## Minimum solubility of aluminium oxide: a two-species model

An Al₂O₃ etch-stop layer is in equilibrium with an alkaline cleaner at 60 °C. Let $h$ be the proton activity and $\mathrm{pH}=-\log_{10}h$. The solid remains in excess, and temperature, water activity and the activity coefficients of the dissolved species are fixed. The smallest model has one cation and one anion:

$$\tfrac12\mathrm{Al_2O_3}+3\mathrm{H^+}\rightleftharpoons\mathrm{Al^{3+}}+\tfrac32\mathrm{H_2O},\qquad [\mathrm{Al^{3+}}]=Ah^3,$$

$$\tfrac12\mathrm{Al_2O_3}+\tfrac52\mathrm{H_2O}\rightleftharpoons\mathrm{Al(OH)_4^-}+\mathrm{H^+},\qquad [\mathrm{Al(OH)_4^-}]=\frac{B}{h}.$$

The constants $A,B>0$ carry the unit of concentration and absorb the fixed activities.

### Closed solution

The solubility is $S=Ah^3+B/h$. Its derivative,

$$\frac{dS}{dh}=3Ah^2-\frac{B}{h^2},$$

changes from negative to positive at its single positive zero. The minimum is therefore at

$$h_0=\left(\frac{B}{3A}\right)^{1/4},\qquad \mathrm{pH}_0=\frac14\log_{10}\frac{3A}{B}.$$

Multiplying $3Ah_0^2=B/h_0^2$ by $h_0$ gives $[\mathrm{Al(OH)_4^-}]=3[\mathrm{Al^{3+}}]$, and hence

$$S_0=4Ah_0^3=4\cdot3^{-3/4}A^{1/4}B^{3/4}.$$

The two concentrations are equal at $h=(B/A)^{1/4}$, which lies $\tfrac14\log_{10}3=$ 0.119 pH units below the minimum. With $x=\ln(h/h_0)$, the whole curve is

$$\frac{S}{S_0}=\frac{e^{3x}+3e^{-x}}{4}.$$

### Numbers

For the model at 60 °C, take the assumed constants $A$ = 10¹⁰ mol m⁻³ and $B$ = 10⁻¹¹ mol m⁻³. Then $\mathrm{pH}_0$ = 5.37 and $S_0$ = 3.12 × 10⁻⁶ mol m⁻³. In a cleaner of pH 10, the model solubility is 0.100 mol m⁻³, which is 3.20 × 10⁴ times the minimum.

### Comparison with the general statement

Now admit all mononuclear species $\mathrm{Al(OH)}_n^{(3-n)+}$ with $n=0,\dots,4$. Their formation from the solid,

$$\tfrac12\mathrm{Al_2O_3}+\left(n-\tfrac32\right)\mathrm{H_2O}+(3-n)\mathrm{H^+}\rightleftharpoons\mathrm{Al(OH)}_n^{(3-n)+},$$

gives $c_n=K_nh^{3-n}$, with $K_0=A$, $K_4=B$ and the other $K_n\ge0$. Thus

$$\frac{dS}{d\ln h}=\sum_{n=0}^{4}(3-n)c_n,\qquad \frac{d^2S}{d(\ln h)^2}=\sum_{n=0}^{4}(3-n)^2c_n>0.$$

Since $S$ grows without bound at both ends of the $\ln h$ axis, it has one minimum, where the dissolved aluminium species carry zero total charge:

$$3c_0+2c_1+c_2=c_4.$$

For $c_1=c_2=0$ this is the two-species result. The neutral species $n=3$ adds the constant $K_3$ to $S$ and leaves the position of the minimum unchanged. If $K_1$ or $K_2$ is positive, the slope $dS/d\ln h$ at $h_0$ is $2K_1h_0^2+K_2h_0>0$, so the minimum moves to smaller $h$ and higher pH.

The table compares the two-species model with a four-species model that has the same $A$ and $B$, the assumed constants $K_1$ = 10⁵ mol m⁻³ and $K_2$ = 1 mol m⁻³, and $K_3=0$.

| Quantity at the minimum | Two species | Four species |
|---|---:|---:|
| pH | 5.37 | 5.61 |
| $3c_0+2c_1+c_2$ (mol m⁻³) | 2.34 × 10⁻⁶ | 4.09 × 10⁻⁶ |
| $c_4$ (mol m⁻³) | 2.34 × 10⁻⁶ | 4.09 × 10⁻⁶ |
| $S$ (mol m⁻³) | 3.12 × 10⁻⁶ | 7.28 × 10⁻⁶ |

Both minima satisfy the zero-charge condition. The ratio $c_4/c_0$ is 3 in the first model and 27.9 in the second: the factor 3 belongs to the model with Al³⁺ and Al(OH)₄⁻ as its charged aluminium species.

How do the two additional cations change the solubility curve around its minimum? The plot shows $S$ against pH for both models at 60 °C, with $A$ = 10¹⁰, $B$ = 10⁻¹¹, $K_1$ = 10⁵ and $K_2$ = 1 mol m⁻³ held fixed and $K_3=0$. The cations raise the curve and move its minimum from pH 5.37 to pH 5.61, while on the alkaline side the two curves run together.

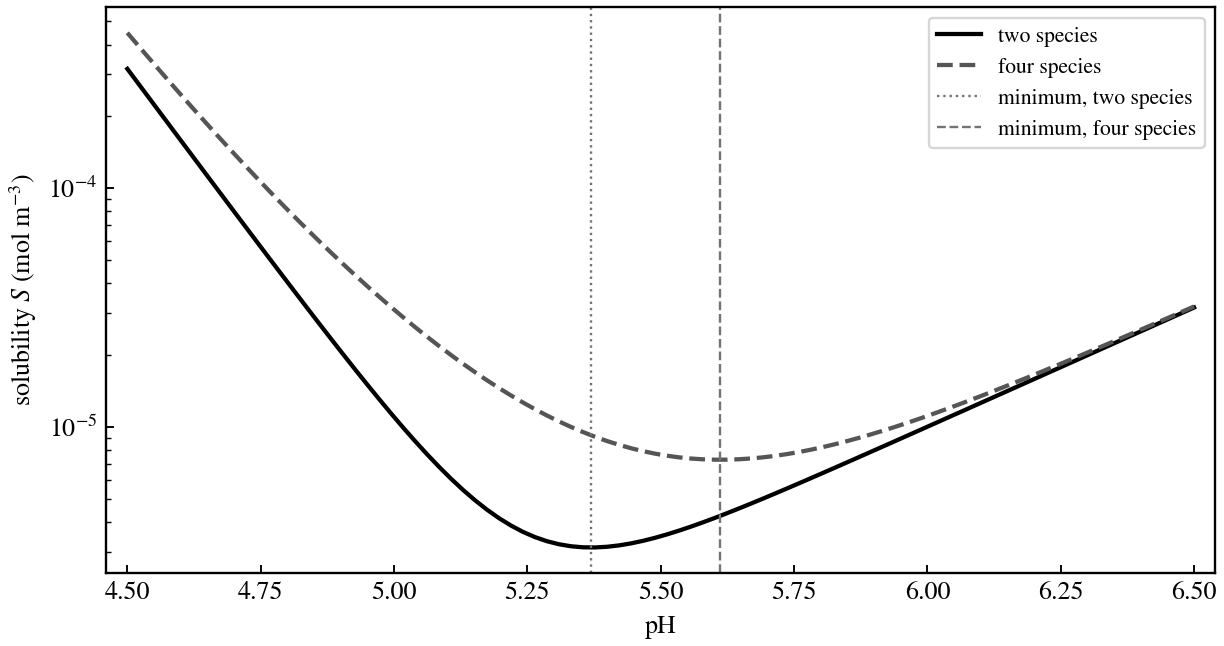

